**Question.** In a gate oxide whose relaxation loss $\varepsilon''$ is independent of frequency, causality gives
$$\frac{d\varepsilon'}{d\ln\omega}=-\frac{2}{\pi}\,\varepsilon'',$$
a fall of 1.47 $\varepsilon''$ per decade. Show where flatness enters, derive the first correction for a weakly tilted loss, and evaluate it for Al₂O₃ with loss tangent 0.005.

**Conventions and model.** Fields vary as $e^{-i\omega t}$, and $\varepsilon=\varepsilon'+i\varepsilon''$ is relative to vacuum, with $\tan\delta=\varepsilon''/\varepsilon'$. Write $\varepsilon=\varepsilon_b+\chi$, where $\varepsilon_b$ is a real constant and $\chi$ is the relaxation part. Replace the flat loss by
$$\varepsilon''(\omega)=\varepsilon''_0\,(\omega/\omega_0)^{-p},\qquad 0<p<1,$$
at all $\omega>0$. The flat case is the limit $p\to0$.

**1. Causality.** The Kramers–Kronig relation, with $x=\omega y$, gives
$$\chi'(\omega)=\frac{2}{\pi}\,P\!\!\int_0^\infty\!\frac{x\,\varepsilon''(x)}{x^2-\omega^2}\,dx=\frac{2}{\pi}\,\varepsilon''(\omega)\,J,\qquad J=P\!\!\int_0^\infty\!\frac{y^{1-p}}{y^2-1}\,dy.$$
Substitute $y=1/z$ on $y>1$. The mismatch of the excluded intervals around $y=1$ is of second order in their width, so its contribution vanishes in the limit:
$$J=\int_0^1\frac{z^{p-1}-z^{1-p}}{1-z^2}\,dz=\sum_{n=0}^\infty\left[\frac{1}{2n+p}-\frac{1}{2n+2-p}\right]=\frac{\pi}{2}\cot\frac{\pi p}{2}.$$
The sum follows from expanding $1/(1-z^2)$; the last step is the partial-fraction series of the cotangent. Hence $\chi'=\varepsilon''\cot(\pi p/2)$.

**2. Where flatness enters.** Differentiation gives
$$\frac{d\varepsilon'}{d\ln\omega}=-p\cot\!\left(\frac{\pi p}{2}\right)\varepsilon''(\omega).$$
Flatness enters here, as $p\to0$, where $p\cot(\pi p/2)\to2/\pi$. The limit follows the differentiation because $\chi'$ itself diverges as $2\varepsilon''/(\pi p)$.

**3. First correction.** For the local slope,
$$\frac{d\varepsilon'}{d\ln\omega}=-\frac{2}{\pi}\,\varepsilon''(\omega)\left[1-\frac{\pi^2p^2}{12}+O(p^4)\right].$$
For the fall over the decade above $\omega_0$,
$$\varepsilon'(\omega_0)-\varepsilon'(10\omega_0)=\varepsilon''_0\cot\!\left(\frac{\pi p}{2}\right)\left(1-10^{-p}\right)=\frac{2\ln10}{\pi}\,\varepsilon''_0\left[1-\frac{p}{2}\ln10+O(p^2)\right].$$
The tilt enters the slope at second order when the loss is taken at the same frequency. It enters the decade fall at first order, because $\varepsilon''$ decreases across the decade while the flat formula keeps its starting value.

The exponent $p$ is varied in the figure, which shows the local slope and the decade fall, each divided by its flat-loss value at fixed $\varepsilon''(\omega)$ and $\varepsilon''_0$, respectively. The slope ratio leaves 1 quadratically, whereas the ratio for the decade fall drops linearly from the start. At larger $p$ the first corrections separate from the full formulas, lying slightly above for the slope and below for the decade fall.

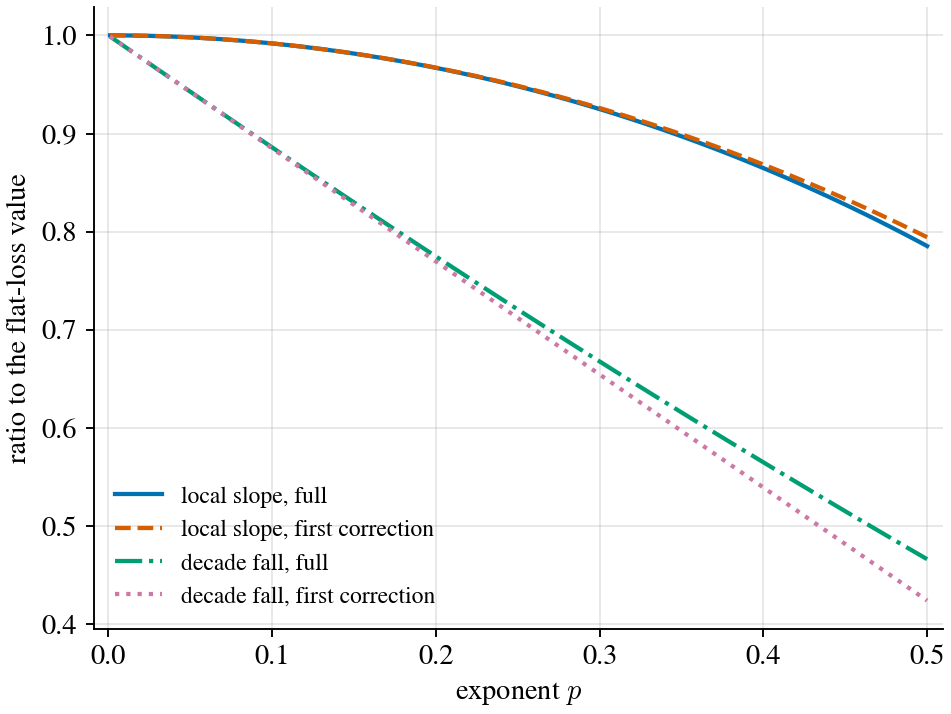

**4. Size in Al₂O₃.** Take $\varepsilon'(\omega_0)=$ 11.614, the compiled static value for corundum parallel to $c$ (Stokey 2021), and an assumed exponent $p=$ 0.1. With the given loss tangent at $\omega_0$, $\varepsilon''_0=$ 0.0581.

| Quantity | Flat loss | Tilted loss, full formula | First correction |
|---|---:|---:|---:|
| $d\varepsilon'/d\ln\omega$ at $\omega_0$ | −0.03697 | −0.03666 | −0.822 % |
| Fall of $\varepsilon'$ over the decade | 0.08512 | 0.07541 | −11.5 % |

The percentages are the leading relative changes in magnitude, $-\pi^2p^2/12$ and $-(p/2)\ln10$.

**Answer.** For this model, the first correction lowers the predicted decade fall by 11.5 %, from 0.08512 to 0.07532; the full formula gives 0.07541. The local slope changes by a smaller fraction.